Ewald field and forces on ions

Statement

Gaussian units are used; for SI, multiply each potential, field, force and energy by 1/(4πε₀). Point charges q_j sit at distinct positions τ_j in a cell of volume V, repeated over the lattice vectors R. The reciprocal lattice vectors G satisfy exp(iG·R) = 1. A uniform background cancels the net cell charge Q = Σ_j q_j. The potential is required to be periodic, so the macroscopic field is zero.

For any splitting parameter α > 0, the force on ion i at fixed cell is F_i = q_i E_i, with the field

E_i = Σ_j Σ′_R q_j [erfc(αr)/r + (2α/√π) exp(−α²r²)] d/r²
  + (4π/V) Σ_(G≠0) (G/G²) exp(−G²/4α²) Σ_j q_j sin(G·(τ_i − τ_j)).  (1)

Here d is the vector τ_i − τ_j − R, r = |d|, and the prime omits the term j = i, R = 0. The first line is the real-space part and the second the reciprocal part. Their sum is independent of α. The self and background terms of the energy give no force, and Σ_i F_i = 0.

Five-site model and its solution

The model is one formula unit of cubic BaTiO₃ with Ti displaced along [001]. The cube edge a is chosen to reproduce the volume of the tetragonal cell, whose compiled lattice constants at 300 K (Wikipedia) are 3.994 Å, twice, and 4.034 Å. This gives a = 4.007 Å. The ions are assumed to be point charges with Coulomb forces alone between them: +2e for Ba, +4e for Ti and −2e for O, where e is the elementary charge. All forces below are those of this model.

Let u be the Ti displacement and s = u/a, with |s| < ½. In units of a the positions are

Ti: (0, 0, s)
Ba: (½, ½, ½)
O1, on the axis of displacement: (0, 0, ½)
O2 and O3, equatorial: (½, 0, 0) and (0, ½, 0).

All forces point along z. With f = e²/a² their z components are

F_Ti = 8f(A − B − 2C),
F_Ba = 8fB,
F_O1 = −8fA,
F_O2 = F_O3 = 8fC.  (2)

The three functions of s contain no splitting parameter:

A = 4πs + 2π Σ_mn sinh(2πρs)/sinh(πρ),
B = 4πs + 2π Σ_mn (−1)^(m+n) sinh(2πρs)/sinh(πρ),
C = 2π Σ_mn n sin(2πns)/[ρ sinh(πρ)].  (3)

The sum Σ_mn runs over all integer pairs (m, n) other than (0, 0), and ρ = √(m² + n²). To first order in u the force on Ti has a closed form:

F_Ti = (4π/3) q_Ti² u/a³ + O(u³).  (4)

This is the charge q_Ti times the Lorentz field 4πP/3 of the polarization P = q_Ti u/a³.

Proof of the general statement

Let ψ(t) be the periodic potential, of zero mean, at the point t due to unit charges on the lattice and their background:

∇²ψ = −4π [Σ_R δ(t − R) − 1/V].  (5)

Its Fourier coefficients are 4π/(VG²) for G ≠ 0. Split 1/r into erfc(αr)/r + erf(αr)/r. The second piece is the potential of the unit Gaussian charge (α/√π)³ exp(−α²r²), and its Fourier transform is (4π/G²) exp(−G²/4α²). The first piece therefore has the transform (4π/G²)[1 − exp(−G²/4α²)], which tends to π/α² as G → 0. Sum the first piece over R and the second over G, and remove the mean:

ψ(t) = Σ_R erfc(α|t − R|)/|t − R| + (4π/V) Σ_(G≠0) exp(−G²/4α²) cos(G·t)/G² − π/(α²V).  (6)

The right side has the required Fourier coefficients for every α, so it is independent of α.

The energy per cell is

U = ½ Σ_(i≠j) q_i q_j ψ(τ_i − τ_j) + ½ ξ Σ_i q_i²,

where ξ is the limit of ψ(t) − 1/|t| as t → 0. This constant contains −2α/√π, the limit of −erf(αr)/r, which produces the self term −(α/√π) Σ_i q_i². The last term of (6), collected from both parts of U, produces the background term −πQ²/(2α²V). Neither these terms nor the rest of ξ depend on the positions, so they give no force.

Since ψ is even, differentiating U with respect to τ_i gives

F_i = q_i Σ_(j≠i) q_j g(τ_i − τ_j),  g = −∇ψ.  (7)

The required gradients are

−∇[erfc(αr)/r] = [erfc(αr)/r + (2α/√π) exp(−α²r²)] d/r²,
−∇ cos(G·t) = G sin(G·t).

Inserting them in (7) gives (1). The terms j = i, which (1) includes, add nothing: the images at R and −R cancel, and the sine vanishes. Finally, g is odd, so the forces of each pair are opposite and Σ_i F_i = 0. No step has required Q = 0.

Proof of the model solution

The mirror planes x = 0 and y = 0 remove the transverse forces. Because g is both odd and periodic, it vanishes at any point that is half a lattice vector and not itself a lattice point. Every pair among Ba, O1, O2 and O3 has such a separation. The pairs that contain Ti remain, and O2 and O3 are equivalent, so three values of g_z determine all forces.

To find them, solve (5) without splitting. Write t = a(x, y, z) and expand aψ in the waves exp[2πi(mx + ny)], with coefficients w(z) of period 1. For 0 < z < 1 these obey w″ = (2πρ)²w when ρ > 0, and w″ = 4π when ρ = 0. The plane of charges at z = 0 imposes the jump in slope w′(0) − w′(1) = −4π. The periodic solutions with this jump give

aψ = const + 2π(z − ½)² + Σ_mn cos[2π(mx + ny)] cosh[2πρ(z − ½)]/[ρ sinh(πρ)].  (8)

Up to a lattice vector, the position of Ti relative to O1 is (0, 0, ½ + s), and relative to Ba it is (½, ½, ½ + s). Differentiating (8) with respect to z at these points gives a²g_z = −A and a²g_z = −B.

Relative to O2 the position is (½, 0, s). Cubic symmetry makes ψ at that point equal to ψ at (0, s, ½), where (8) applies. Differentiating with respect to s gives a²g_z = C. The series converge for |s| < ½, because their terms fall exponentially with ρ in that range.

The charge products are +8e² for Ti–Ba and −8e² for Ti–O. Equation (7) then gives (2), and the five forces in (2) add to zero for each s.

For small s, define S = Σ_mn ρ/sinh(πρ) = 0.54978. In the expansion of C, the symmetry between m and n allows n² to be replaced by ρ²/2. For B, note that the three diagonal second derivatives of ψ at the cube centre are equal, and that by (5) they add to 4π/a³. Hence, up to terms of order s³,

A = (4π + 4π²S)s = 34.271 s,
B = (4π/3)s = 4.1888 s,
C = 2π²S s = 10.852 s.  (9)

The sum S cancels in A − 2C = 4πs. Thus F_Ti = 8f(4π − 4π/3)s = (64π/3)fs, which is (4) with q_Ti = 4e. The force has the sign of u and the slope 15.0 eV/Å². The centred position is therefore a local maximum of the model's energy along [001].

Numerical comparison with the general formula

Take an assumed displacement u = 0.1 Å, so that s = 0.02495. Summing (3) over |m|, |n| ≤ 9 gives

A = 0.859162, B = 0.104143, C = 0.269266.

The force unit is f = 0.89671 eV/Å, and (2) gives F_Ti = 1.55300 eV/Å.

Formula (1) is evaluated for the same Ti pairs, with the components of R/a running from −3 to 2 and those of Ga/2π from −3 to 3. The force on Ti, in eV/Å, divides as follows.

αa     real-space part     reciprocal part     sum
1.5     1.66172     -0.10872     1.55300
2.0     2.17739     -0.62439     1.55300
2.5     2.56060     -1.00760     1.55300

The two parts change with α, while their sum reproduces (2). The forces on the individual ions, in eV/Å and with αa = 2.0 in (1), are these.

Ion     Ewald formula (1)     series (2)     first order (9)
Ti     1.55300     1.55300     1.49971
Ba     0.74709     0.74709     0.74986
O1     -6.16333     -6.16333     -6.13500
O2, O3 (each)     1.93162     1.93162     1.94271

With the last row counted twice, each column adds to zero up to rounding. With each sublattice taken together with its neutralizing background, the O1 sublattice pulls Ti further off centre, while the Ba and equatorial O sublattices push it back. The net force on Ti exceeds the first-order value (4) by 3.6 %.

The force on Ti from the series (2) is compared with its first-order value (4) as a function of u, at fixed a = 4.007 Å, with the Ewald result at u = 0.1 Å marked as a point. For small displacements the force follows the straight line given by the Lorentz field. It then rises increasingly above that line, with an excess that begins at order u³.

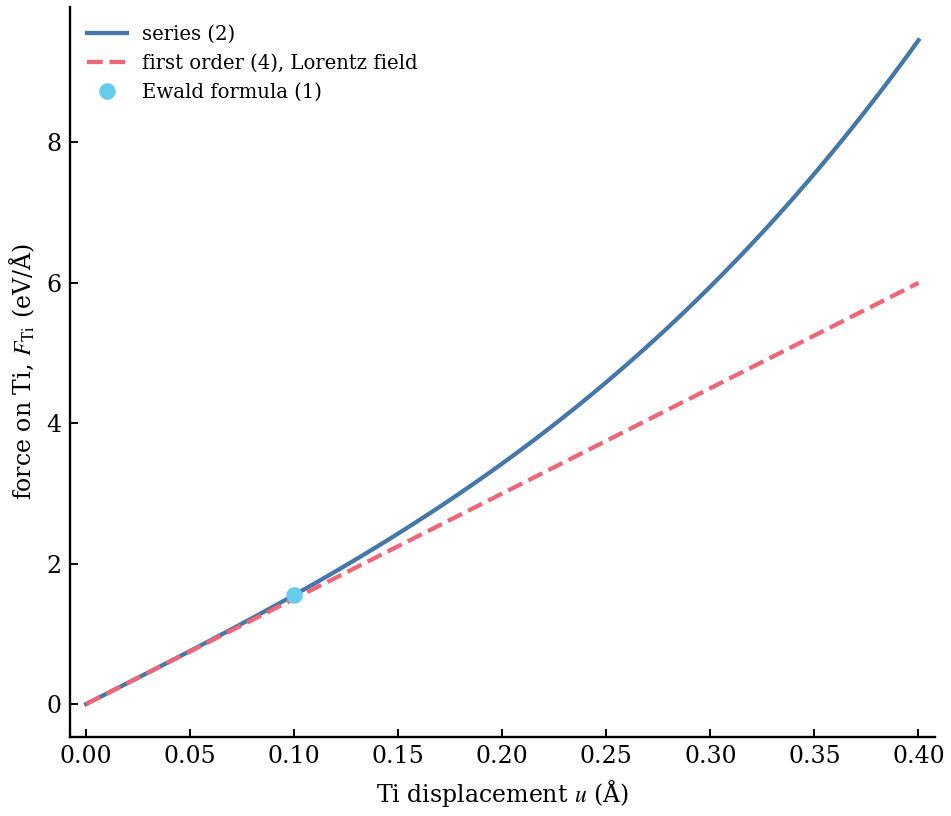

Each of A, B and C is, apart from sign and scale, the field of a single charged sublattice with its background. At all three values of α, the Ewald sums reproduce each of them separately to better than one part in a million. The model thus confirms that (1) needs no background correction for a charged array.